\section*{Threshold HF pressure for fluorinating an oxide in the presence of water}

\subsection*{Statement}

A metal M of valence $z$ forms the oxide $\mathrm{MO}_{z/2}$ and the fluoride $\mathrm{MF}_z$. The fluorination reaction, written for one mole of M, is
\begin{equation}
\mathrm{MO}_{z/2}(s)+z\,\mathrm{HF}(g)\longrightarrow \mathrm{MF}_z(s)+\frac{z}{2}\,\mathrm{H_2O}(g).
\label{eq:reaction}
\end{equation}
At temperature $T$ it is thermodynamically favourable if and only if
\begin{equation}
\frac{p_{\mathrm{HF}}}{p^\circ}>\left(\frac{p_{\mathrm{H_2O}}}{p^\circ}\right)^{1/2}\exp\left(\frac{\Delta G^\circ}{zRT}\right).
\label{eq:threshold}
\end{equation}
The exponent of the water pressure is $1/2$ for every valence.

\textbf{Premises and conventions.} The gases are ideal, and HF is present as the monomer. Oxide and fluoride are pure, separate solids of activity one. The standard pressure is $p^\circ=1$ bar, which equals $750$ Torr. $\Delta G^\circ$ is the standard Gibbs energy of reaction (\ref{eq:reaction}) at $T$, per mole of M. The reduced pressures are
\begin{equation}
h=\frac{p_{\mathrm{HF}}}{p^\circ},\qquad w=\frac{p_{\mathrm{H_2O}}}{p^\circ}.
\end{equation}
``Favourable'' means that the reaction Gibbs energy $\Delta_r G$ is negative at the stated $T$, $h$ and $w$. It is a statement about direction and contains no rate.

The six problems below prove the result and apply it.

\subsection*{Problem 1: the reaction Gibbs energy}

Show that reaction (\ref{eq:reaction}) is balanced, and find $\Delta_r G$ as a function of $h$ and $w$.

\textbf{Solution.} The answer is
\begin{equation}
\Delta_r G=\Delta G^\circ+RT\ln\frac{w^{z/2}}{h^{z}}.
\label{eq:drg}
\end{equation}

\emph{Proof.} Each side of the reaction contains one M, $z/2$ O, $z$ H and $z$ F, so the reaction is balanced.

Let $\xi$ be the extent of reaction. An increase $d\xi$ changes the amounts of oxide, HF, fluoride and water by $-d\xi$, $-z\,d\xi$, $+d\xi$ and $+(z/2)\,d\xi$. At constant temperature and total pressure, the Gibbs--Duhem relation removes the terms in which the chemical potentials themselves change. What remains is
\begin{equation}
\Delta_r G=\left(\frac{\partial G}{\partial \xi}\right)_{T,p}
=\mu_{\mathrm{MF}_z}+\frac{z}{2}\,\mu_{\mathrm{H_2O}}-\mu_{\mathrm{MO}_{z/2}}-z\,\mu_{\mathrm{HF}} .
\end{equation}
For the solids $\mu=\mu^\circ$, because their activity is one. For the ideal gases
\begin{equation}
\mu_{\mathrm{HF}}=\mu^\circ_{\mathrm{HF}}+RT\ln h,\qquad
\mu_{\mathrm{H_2O}}=\mu^\circ_{\mathrm{H_2O}}+RT\ln w .
\end{equation}
The standard terms add up to $\Delta G^\circ$. The logarithms add up to $RT[(z/2)\ln w-z\ln h]$, which is the second term of (\ref{eq:drg}).

\subsection*{Problem 2: the threshold}

For fixed $T$ and $w>0$, find all HF pressures at which fluorination is favourable.

\textbf{Solution.} They are the pressures with $h>h^*$, where
\begin{equation}
h^*=w^{1/2}\exp\left(\frac{\Delta G^\circ}{zRT}\right).
\label{eq:hstar}
\end{equation}
The reaction Gibbs energy measures the distance from this threshold:
\begin{equation}
\Delta_r G=-zRT\ln\frac{h}{h^*}.
\label{eq:distance}
\end{equation}

\emph{Proof.} Divide (\ref{eq:drg}) by the positive quantity $zRT$:
\begin{equation}
\frac{\Delta_r G}{zRT}=\frac{\Delta G^\circ}{zRT}+\frac12\ln w-\ln h .
\end{equation}
The first two terms on the right are $\ln h^*$, which gives (\ref{eq:distance}). The logarithm is positive exactly when $h>h^*$, so $\Delta_r G<0$ exactly when $h>h^*$. This is condition (\ref{eq:threshold}).

At $h=h^*$ the two solids coexist in equilibrium with the gas. For $h<h^*$ the sign is reversed, and the conversion of fluoride and water back into oxide and HF is favourable.

\subsection*{Problem 3: the role of the valence}

Show that the water exponent depends neither on $z$ nor on the number of formula units for which the reaction is written. Find how $\Delta G^\circ$ must be scaled when the reaction is written for $\mathrm{M_2O_3}$.

\textbf{Solution.} The exponent is the number of water molecules formed per HF molecule consumed, which is $1/2$. For a trivalent metal and the reaction
\begin{equation}
\mathrm{M_2O_3}+6\,\mathrm{HF}\longrightarrow 2\,\mathrm{MF_3}+3\,\mathrm{H_2O}
\label{eq:m2o3}
\end{equation}
with standard Gibbs energy $\Delta G^\circ_{\mathrm{M_2O_3}}$, the exponential in (\ref{eq:hstar}) becomes $\exp[\Delta G^\circ_{\mathrm{M_2O_3}}/(6RT)]$.

\emph{Proof.} Multiply reaction (\ref{eq:reaction}) by a number $\lambda>0$. It now consumes $\lambda z$ HF, forms $\lambda z/2$ water and has the standard Gibbs energy $\lambda\Delta G^\circ$. Setting its reaction Gibbs energy to zero gives
\begin{equation}
\ln h^*=\frac{\lambda z/2}{\lambda z}\,\ln w+\frac{\lambda\,\Delta G^\circ}{\lambda z\,RT}
=\frac12\ln w+\frac{\Delta G^\circ}{zRT}.
\end{equation}
Both $\lambda$ and $z$ cancel from the coefficient of $\ln w$. The ratio is fixed by hydrogen: water holds two H atoms and HF holds one. Reaction (\ref{eq:m2o3}) is the case $z=3$, $\lambda=2$, so that $\Delta G^\circ_{\mathrm{M_2O_3}}=2\Delta G^\circ$ and $\lambda z=6$.

The valence therefore enters the threshold through $\Delta G^\circ/z$, the standard Gibbs energy per HF molecule consumed. At one temperature and one water pressure, two oxides with equal $\Delta G^\circ/z$ have equal thresholds. At fixed temperature, four times the water pressure doubles the threshold of either.

\subsection*{Problem 4: the tolerated water pressure}

The HF pressure is held at a fixed value $h$. Up to which water pressure is fluorination favourable?

\textbf{Solution.} It is favourable for $w<w_{\max}$, with
\begin{equation}
w_{\max}=\kappa h^2,\qquad \kappa=\exp\left(-\frac{2\Delta G^\circ}{zRT}\right).
\label{eq:wmax}
\end{equation}

\emph{Proof.} In terms of $\kappa$, the threshold (\ref{eq:hstar}) reads $h^*=(w/\kappa)^{1/2}$. Both sides of $h>(w/\kappa)^{1/2}$ are positive, so squaring preserves the inequality and gives $w<\kappa h^2$.

The number $\kappa$ is the equilibrium constant of the reaction written for one water molecule, in which two HF are consumed. Doubling the HF pressure therefore quadruples the tolerated water pressure. For every $h>0$ the limit $w_{\max}$ is positive, even if $\Delta G^\circ>0$: sufficiently dry HF makes the reaction favourable for either sign of $\Delta G^\circ$.

\subsection*{Problem 5: a closed dose that makes its own water}

A chamber of fixed gas volume $V$ and temperature $T$ is filled with dry HF at reduced pressure $h_0$ and then closed. Reaction (\ref{eq:reaction}) is the sole process that changes the gas, and some oxide remains at the end. Find the reduced water pressure $w_e$ at equilibrium.

\textbf{Solution.}
\begin{equation}
w_e=\frac{1+4\kappa h_0-\sqrt{1+8\kappa h_0}}{8\kappa}.
\label{eq:we}
\end{equation}

\emph{Proof.} Each water molecule formed costs two HF molecules. At fixed $V$ and $T$ the partial pressures are proportional to the amounts, so $h=h_0-2w$. As $w$ grows, $h$ falls, and $\Delta_r G$ in (\ref{eq:drg}) rises steadily from negative values. The reaction runs until $\Delta_r G=0$, that is, until
\begin{equation}
w_e=\kappa\,(h_0-2w_e)^2 .
\label{eq:closed}
\end{equation}
Expanding the square gives
\begin{equation}
4\kappa w_e^2-(1+4\kappa h_0)\,w_e+\kappa h_0^2=0 .
\end{equation}
The discriminant is $(1+4\kappa h_0)^2-16\kappa^2h_0^2=1+8\kappa h_0>0$, so there are two distinct real roots. Their sum is positive and their product is $h_0^2/4$. Hence both are positive, and the smaller one lies below $h_0/2$ while the larger one lies above it. Since $h=h_0-2w_e$ must be positive, the smaller root applies, and it is (\ref{eq:we}).

Because $h_0-2w_e<h_0$, equation (\ref{eq:closed}) also shows that $w_e<\kappa h_0^2$. The closed dose thus ends at a lower water pressure than the limit (\ref{eq:wmax}) for HF held at $h_0$. The amount of $\mathrm{MO}_{z/2}$ converted is $2w_ep^\circ V/(zRT)$, and the premise of remaining oxide requires an initial amount above this.

\subsection*{Problem 6: $\mathrm{Ga_2O_3}$ under HF}

$\mathrm{Ga_2O_3}$ is held at $350\,^\circ$C under $100$ mTorr HF. The standard Gibbs energy is an assumed model parameter, $\Delta G^\circ=-40$ kJ/mol per mole of Ga at this temperature. (a) Find the threshold HF pressure for water pressures of $1$, $2$ and $4$ mTorr. (b) Find the highest tolerated water pressure. (c) Find the final water pressure if the HF is a closed, initially dry dose. (d) For $1$ mTorr water, find the condition on $\Delta G^\circ$ that does not use its assumed value.

\textbf{Solution.} In the model, fluorination is favourable at $1$ and $2$ mTorr water and unfavourable at $4$ mTorr. The limit is $2.29$ mTorr.

\emph{Proof.} Gallium has $z=3$, and the reaction per mole of Ga is
\begin{equation}
\mathrm{GaO_{3/2}}+3\,\mathrm{HF}\longrightarrow\mathrm{GaF_3}+\frac32\,\mathrm{H_2O}.
\end{equation}
The temperature is $T=623.15$ K, so $3RT=15.5$ kJ/mol. The exponential factor in (\ref{eq:hstar}) is $0.0763$, and $\kappa=172$.

(a) Equation (\ref{eq:hstar}) gives the thresholds, and (\ref{eq:distance}) gives $\Delta_r G$ per mole of Ga at $100$ mTorr HF:

\begin{center}
\begin{tabular}{ccc}
\hline
water (mTorr) & threshold HF (mTorr) & $\Delta_r G$ (kJ/mol)\\
\hline
$1$ & $66.1$ & $-6.44$\\
$2$ & $93.4$ & $-1.06$\\
$4$ & $132$ & $4.33$\\
\hline
\end{tabular}
\end{center}

The applied HF pressure exceeds the first two thresholds and lies below the third. From the first row to the last, the water pressure grows fourfold and the threshold doubles.

(b) With HF held at $100$ mTorr, equation (\ref{eq:wmax}) gives a tolerated water pressure of $2.29$ mTorr at the oxide surface. This bound applies to the sum of background water and water released by the reaction.

The plot below shows the threshold HF pressure against the water pressure at $350\,^\circ$C, for the assumed $\Delta G^\circ=-40$ kJ/mol and, for comparison, for $-30$ and $-50$ kJ/mol per mole of Ga. Fluorination is favourable above each line, and all three lines have the slope $1/2$ on the logarithmic axes. Each line meets the applied $100$ mTorr at its tolerated water pressure, which is higher for a more negative $\Delta G^\circ$.

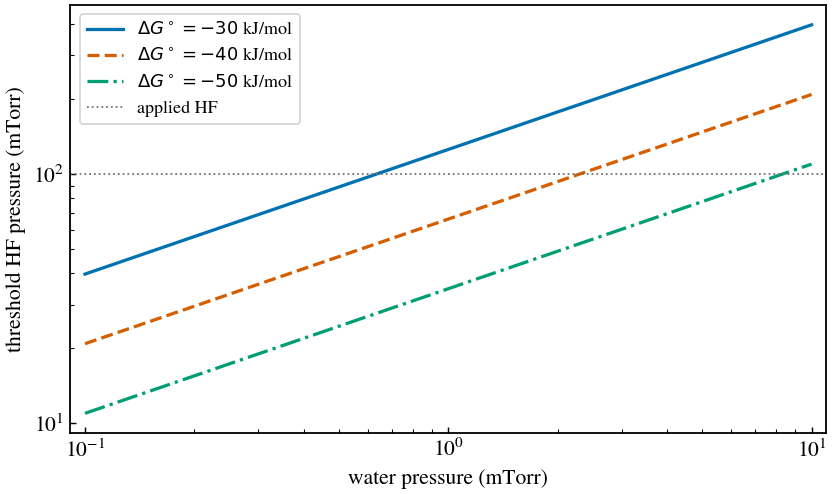

(c) For the closed dose, (\ref{eq:we}) gives a final water pressure of $2.10$ mTorr. The remaining HF pressure is $95.8$ mTorr, which is the threshold belonging to that water pressure.

(d) Solving (\ref{eq:threshold}) for the standard Gibbs energy gives
\begin{equation}
\Delta G^\circ<\Delta G_c=3RT\ln\frac{h}{w^{1/2}} .
\end{equation}
At $100$ mTorr HF and $1$ mTorr water, $\Delta G_c=-33.6$ kJ/mol per mole of Ga. Under the stated premises, $\mathrm{Ga_2O_3}$ is favourably fluorinated at these pressures if and only if its $\Delta G^\circ$ at $350\,^\circ$C lies below this value. The assumed parameter meets the condition. The numbers in (a) to (c) rest on that parameter and belong to the model, whereas $\Delta G_c$ follows from the temperature, the two pressures and the valence.